# Metaboric acid pressure after a hydrogen pulse

## Premises

**Student:** In hydrogen injection the pulse burns to water, and the water reacts with the boron oxide source to give metaboric acid vapour:

$$\mathrm{B_2O_3(l)+H_2O(g)\rightleftharpoons 2\,HBO_2(g)}.$$

One molecule of water makes two of acid. If the pulse puts in a water pressure $p_0$, why isn't the acid pressure simply $2p_0$?

**Lecturer:** Because that assumes that all the water reacts. We have to find how much does, and $2p_0$ will come out as an upper bound and as one of two limits. I take five premises.

1. The gas fills a closed, rigid volume $V$. Its composition is uniform and its absolute temperature $T$ is uniform and fixed.
2. The gas is an ideal mixture. An amount $n_i$ of species $i$ has the partial pressure $p_i=n_iRT/V$, where $R$ is the gas constant.
3. The source is pure liquid $\mathrm{B_2O_3}$, of initial amount $n_L$, and some of it remains at the end. The model gives the liquid no volume and makes its chemical potential a function of $T$ alone.
4. The pulse delivers an amount $n_0$ of $\mathrm{H_2}$, all of which burns by $\mathrm{H_2+\tfrac12O_2\to H_2O}$. Leftover oxygen counts with the nitrogen as inert gas. There is no other water and no acid at the start.
5. Apart from that combustion, the reaction you wrote is the one process that changes any amount, and it reaches equilibrium. Walls and wafers neither take up nor release anything.

Each hydrogen molecule gives one water molecule, so I define the injected water pressure as

$$p_0=\frac{n_0RT}{V}.$$

**Student:** But the water can start reacting while the pulse is still going in. Its pressure need never reach $p_0$.

**Lecturer:** It doesn't have to. The quantity $p_0$ counts the injected hydrogen in units of pressure. The derivation uses that count and the condition for the final equilibrium, and neither contains the order of events.

## The hydrogen balance

**Lecturer:** Write $p$ for the partial pressure of $\mathrm{HBO_2}$ and $w$ for that of water. Let $\xi$ be the extent of reaction, which is the amount of oxide consumed. The amounts of water, acid and remaining liquid are

$$n_W=n_0-\xi,\qquad n_A=2\xi,\qquad n_L-\xi .$$

Eliminating $\xi$ between the first two gives $n_W+n_A/2=n_0$. Multiplying by $RT/V$ turns this into

$$w+\frac p2=p_0. \tag{1}$$

**Student:** I would have written $w+p=p_0$. Where does the half come from?

**Lecturer:** From counting hydrogen atoms. Water holds two and the acid holds one, so $2n_W+n_A=2n_0$. Your version would conserve the number of gas molecules, but each reaction event removes one and adds two. If $P_0$ is the total pressure with all the hydrogen present as water, the total pressure after reaction is

$$P=P_0-p_0+w+p=P_0+\frac p2 .$$

## The equilibrium condition

**Student:** Then the pressure changes as the reaction runs, and I can't minimise the Gibbs energy at constant pressure. Why should the usual equilibrium constant apply?

**Lecturer:** At fixed $T$ and $V$ the second law makes equilibrium the minimum of the Helmholtz energy $A$, so we minimise that. Its change is $dA=\sum_i\mu_i\,dn_i$, with $\mu_i$ the chemical potentials. With the amounts above,

$$\frac{dA}{d\xi}=2\mu_A-\mu_W-\mu_L .$$

Premises 2 and 3 give

$$\mu_A=\mu_A^\circ+RT\ln\frac{p}{p^\circ},\qquad \mu_W=\mu_W^\circ+RT\ln\frac{w}{p^\circ},\qquad \mu_L=\mu_L^\circ ,$$

where $p^\circ$ is the standard pressure and the standard potentials depend on $T$ alone. Define the standard reaction Gibbs energy $\Delta G^\circ=2\mu_A^\circ-\mu_W^\circ-\mu_L^\circ$. Substitution gives

$$\frac{dA}{d\xi}=\Delta G^\circ+RT\ln\frac{p^2}{w\,p^\circ}=RT\ln\frac{p^2}{Kw}, \tag{2}$$

where the last step defines

$$K=p^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right).$$

The derivative vanishes when the argument of the last logarithm is one:

$$\frac{p^2}{w}=K. \tag{3}$$

**Student:** That $K$ has the units of a pressure. An equilibrium constant ought to be a pure number.

**Lecturer:** The pure number is $K/p^\circ$. My convention absorbs one factor of $p^\circ$, because the reaction makes one net molecule of gas. It lets us compare $K$ directly with $p_0$.

**Student:** And a vanishing derivative doesn't prove a minimum. Perhaps $A$ keeps falling until the water is gone.

**Lecturer:** Differentiate (2) once more, with $p$ proportional to $2\xi$ and $w$ proportional to $n_0-\xi$:

$$\frac{d^2A}{d\xi^2}=RT\left(\frac{2}{\xi}+\frac{1}{n_0-\xi}\right)>0\qquad\text{for }0<\xi<n_0 .$$

So the slope (2) rises steadily. It tends to $-\infty$ as $\xi\to0$, where $p$ vanishes, and to $+\infty$ as $\xi\to n_0$, where $w$ vanishes. It therefore crosses zero once, and that point is the minimum. For any finite positive $K$, some acid forms and some water survives.

**Student:** What about the nitrogen? The reaction makes gas, so shouldn't a large total pressure push it back?

**Lecturer:** The nitrogen appears in neither (1) nor (3). In an ideal mixture at fixed $T$ and $V$, adding inert gas changes no other partial pressure, hence no other chemical potential. The equilibrium stays where it was.

## Solving for the acid pressure

**Lecturer:** Now put $w=p_0-p/2$ from (1) into (3):

$$p^2=K\left(p_0-\frac p2\right),\qquad\text{or}\qquad 2p^2+Kp-2Kp_0=0. \tag{4}$$

The discriminant is $K^2+16Kp_0$, so the roots are $\left(-K\pm\sqrt{K^2+16Kp_0}\right)/4$. Their product is $-Kp_0$, which is negative, so one root is positive and the other negative. A partial pressure cannot be negative, which leaves

$$\boxed{\,p_{\mathrm{HBO_2}}=p=\frac{\sqrt{K^2+16Kp_0}-K}{4}\,} \tag{5}$$

**Student:** You checked that $p$ is positive, but the water pressure has to be positive too. I can't see that from (5).

**Lecturer:** Multiply numerator and denominator by $\sqrt{K^2+16Kp_0}+K$. The numerator becomes $16Kp_0$. Taking $K$ out of the denominator and cancelling the common factors gives

$$p=\frac{4p_0}{1+\sqrt{1+16p_0/K}}. \tag{6}$$

The denominator exceeds 2, so $p<2p_0$, and (1) then gives $w>0$.

**Student:** The amount of oxide has dropped out altogether. Surely a vanishingly small source can't supply that pressure.

**Lecturer:** It can't, and that is the condition in premise 3. The equilibrium consumes $\xi=pV/(2RT)$, so (5) requires

$$n_L>\frac{pV}{2RT},$$

with $p$ taken from (5). With less oxide, the slope (2) is still negative when the liquid runs out. The reaction then stops at $\xi=n_L$, with an acid pressure of $2n_LRT/V$. Since $\xi<n_0$, a load $n_L\ge n_0$ is sufficient whatever the value of $K$. Oxide beyond what the reaction needs changes nothing, because $\mu_L$ does not depend on its amount.

## The two limits

**Student:** So when does my answer $2p_0$ apply?

**Lecturer:** Define the converted fraction of the water, $x=\xi/n_0$. Then $p=2xp_0$ and $w=(1-x)p_0$, and (3) and (6) become

$$\frac{4x^2}{1-x}=\frac{K}{p_0},\qquad x=\frac{2}{1+\sqrt{1+16p_0/K}}. \tag{7}$$

The conversion depends on the single ratio $K/p_0$ and rises from 0 to 1 as that ratio grows. Half the water is converted at $K=2p_0$.

For $K>16p_0$, write (5) as $(K/4)\left(\sqrt{1+u}-1\right)$ with $u=16p_0/K$. The binomial series $\sqrt{1+u}=1+u/2-u^2/8+\dots$ gives

$$p=2p_0\left(1-\frac{4p_0}{K}+\dots\right)\;\longrightarrow\;2p_0\qquad(K\gg p_0).$$

That is your answer. Nearly all the water reacts, and the supply of hydrogen fixes the pressure.

For $K<16p_0$, take the other term out of the square root:

$$p=\sqrt{Kp_0}\,\sqrt{1+\frac{K}{16p_0}}-\frac K4 .$$

The same series now gives

$$p=\sqrt{Kp_0}\left(1-\frac14\sqrt{\frac{K}{p_0}}+\frac{K}{32p_0}-\dots\right)\;\longrightarrow\;\sqrt{Kp_0}\qquad(K\ll p_0).$$

Here little of the water reacts, and the leading term is (3) with $w$ replaced by $p_0$.

**Student:** Then I could forget (5) and take whichever limit is smaller. How wrong would I be?

**Lecturer:** We can bound that. From $p=2xp_0$ and $p^2=K(1-x)p_0$,

$$\frac{p}{2p_0}=x,\qquad \frac{p}{\sqrt{Kp_0}}=\sqrt{1-x}. \tag{8}$$

Both ratios are below one, so both limiting forms overestimate $p$. The ratio of $p$ to the smaller form is the larger of $x$ and $\sqrt{1-x}$. One of these rises with $x$ and the other falls, so the worst case is where they are equal. That means $x^2+x-1=0$, or $x=(\sqrt5-1)/2$, which by (7) occurs at $K=4p_0$. There your shortcut is too high by the factor $1/x=(1+\sqrt5)/2$.

The bounds in (8) can be seen by plotting $p/p_0$ from (5) against $K/p_0$, the only parameter left, together with the two limiting forms on logarithmic axes. The full result stays below both, following $\sqrt{Kp_0}$ for $K\ll p_0$ and levelling off towards $2p_0$ for $K\gg p_0$. Its gap to the smaller form is widest where the two forms cross, at $K=4p_0$.

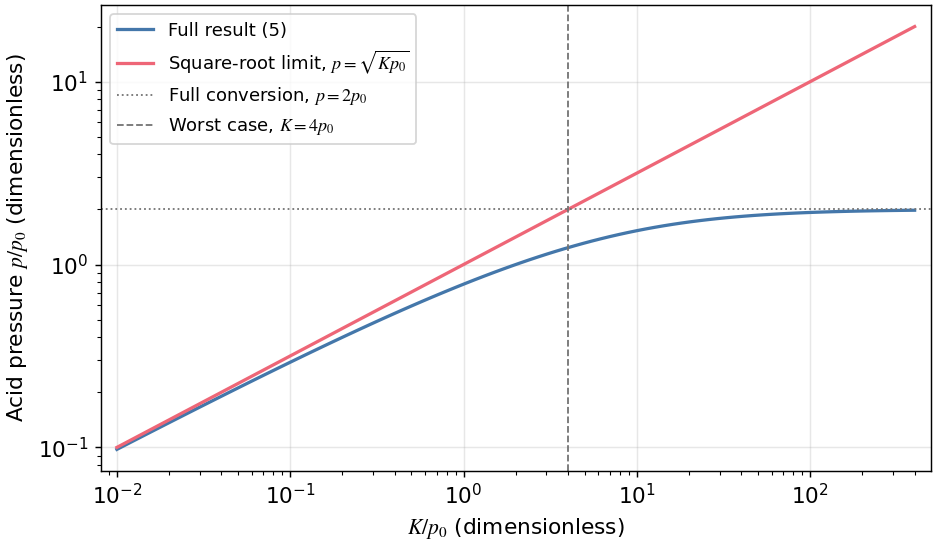

**Student:** And if I double the pulse, do I get twice the acid?

**Lecturer:** You get less than twice. Take the differential of the first form of (4):

$$\left(2p+\frac K2\right)dp=K\,dp_0+\left(p_0-\frac p2\right)dK .$$

Write $dp=p\,d\ln p$, and likewise for $p_0$ and $K$. The coefficient on the left becomes

$$2p^2+\frac{Kp}{2}=2Kp_0(1-x)+Kp_0x=Kp_0(2-x).$$

The coefficients on the right become $Kp_0$ and $Kp_0(1-x)$. Dividing by $Kp_0$ leaves

$$d\ln p=\frac{1}{2-x}\,d\ln p_0+\frac{1-x}{2-x}\,d\ln K. \tag{9}$$

The first coefficient lies between $1/2$ and 1, so doubling the pulse multiplies $p$ by a factor between $\sqrt2$ and 2. The second falls from $1/2$ to 0 as the conversion rises, so $p$ loses its dependence on $K$ as the water is used up.

## A volume that can expand

**Student:** I still distrust the rigid vessel. Suppose the gas stays closed in but expands at the constant total pressure $P_0$.

**Lecturer:** Then we minimise the Gibbs energy. Its derivative is also $2\mu_A-\mu_W-\mu_L$, so (3) stands, but the balance (1) changes. Let $y=p_0/P_0$ be the initial mole fraction of water. The total amount of gas grows by the factor $1+yx$, and the volume grows with it, so

$$p=\frac{2xp_0}{1+yx},\qquad w=\frac{(1-x)p_0}{1+yx}.$$

These satisfy $w+bp/2=p_0$ with $b=1+y$, as substitution shows. Equation (4) becomes $2p^2+bKp-2Kp_0=0$. Call its positive root $p'$. The steps that led to (6) give

$$p'=\frac{4p_0}{b+\sqrt{b^2+16p_0/K}}. \tag{10}$$

Since $b>1$, this denominator is larger than the one in (6) but smaller than $b$ times it. Hence

$$\frac{p}{1+y}<p'<p .$$

The fractional change from the rigid vessel is therefore smaller than the mole fraction of the injected water.

## The dry nitrogen soak

**Student:** But a soak in flowing nitrogen isn't closed at all. Doesn't that make (5) useless as soon as the flow starts?

**Lecturer:** It takes a new premise in place of closure. From time $t=0$, dry nitrogen enters the rigid volume, and gas of the vessel's composition leaves at a constant volume rate $Q$, measured at the vessel's temperature and pressure. I keep uniform mixing, take $n_L\ge n_0$, and assume that (3) holds at every instant. With the residence time $\tau=V/Q$ and the net reaction rate $r$, in amount per unit time,

$$\frac{dn_W}{dt}=-r-\frac{n_W}{\tau},\qquad \frac{dn_A}{dt}=2r-\frac{n_A}{\tau}.$$

Add half the second equation to the first, and $r$ cancels. The hydrogen inventory in pressure units, $h=w+p/2$, then obeys $dh/dt=-h/\tau$. It starts at $p_0$, so

$$h(t)=p_0\,e^{-t/\tau}.$$

At each instant we have (1) and (3) again, with $h$ in place of $p_0$. Therefore

$$p(t)=\frac{\sqrt{K^2+16Kh(t)}-K}{4}, \tag{11}$$

and (7) to (9) carry over with $x=p/(2h)$, the fraction of the remaining hydrogen that is held in the acid.

**Student:** The flow removes every species at the same fractional rate. Shouldn't the acid just decay as $e^{-t/\tau}$?

**Lecturer:** It would if the reaction stopped. Equation (9) at fixed $K$, with $d\ln h/dt=-1/\tau$, gives

$$\frac{d\ln p}{dt}=-\frac{1}{(2-x)\,\tau}. \tag{12}$$

Putting this into the acid balance gives

$$r=\frac{n_A}{2\tau}\,\frac{1-x}{2-x}>0 .$$

So the remaining water keeps attacking the oxide and replaces part of the acid that leaves. Each molecule of oxide consumed costs one of water, so the total consumed cannot exceed $n_0$, and the liquid lasts. The decay time is near $2\tau$ while $x$ is small and approaches $\tau$ as $x$ approaches one. If $p_0>K/2$, the gas passes through $x=1/2$ when $h=K/2$, at the time

$$t_*=\tau\ln\frac{2p_0}{K}. \tag{13}$$

## A pulse and a soak in numbers

**Student:** Then show me whether one run can visit both limits.

**Lecturer:** Take a temperature of 975 °C, that is, $T$ = 1248 K. Hydrogen enters at 10⁻⁴ mol/s for 10 s, and the total pressure $P_0$ is 100 kPa. The volume stays closed until equilibrium is reached, and then the dry nitrogen soak begins at the same temperature.

For the model I assume $V$ = 0.05 m³, an oxide load $n_L$ = 0.01 mol, an outflow $Q$ = 0.001 m³/s and an equilibrium constant $K$ = 2 Pa. All four are assumed parameters, so the results belong to this model and are not data for boron oxide.

The pulse delivers $n_0$ = 0.00100 mol, which is less than $n_L$, so premise 3 is met. The injected water pressure is $p_0$ = 207.6 Pa, and $K/p_0$ = 0.00964. Equation (5) gives

**$p_{\mathrm{HBO_2}}$ = 19.9 Pa.**

The water left has $w$ = 197.6 Pa, the conversion is $x$ = 0.0479, and the oxide consumed is 4.79 × 10⁻⁵ mol.

**Student:** My $2p_0$ would have been 415 Pa, too high by a factor of 20.9. The square-root form gives 20.4 Pa.

**Lecturer:** That one is too high by 2.5 percent, in agreement with (8). Doubling the pulse would multiply the acid pressure by 1.42. Letting the gas expand at constant pressure would lower it, by (10), by a fraction 5.1 × 10⁻⁵, within the bound $y$ = 0.0021.

For the soak, $\tau$ = 50 s, and (11) gives these values:

| $t$ (s) | $h$ (Pa) | $x$ | $p$ (Pa) | $\sqrt{Kh}$ (Pa) | $2h$ (Pa) |
|---|---|---|---|---|---|
| 0 | 208 | 0.0479 | 19.9 | 20.4 | 415 |
| 150 | 10.3 | 0.197 | 4.07 | 4.55 | 20.7 |
| 300 | 0.514 | 0.613 | 0.631 | 1.01 | 1.03 |
| 450 | 0.0256 | 0.953 | 0.0488 | 0.226 | 0.0512 |

The run starts near the square-root limit, with a decay time of 97.6 s from (12). By (13) it passes half conversion at $t_*$ = 267 s. In the last row the decay time has shortened to 52.3 s, and the acid pressure has reached 95.3 percent of $2h$, the limit in which every remaining hydrogen atom is carried by metaboric acid.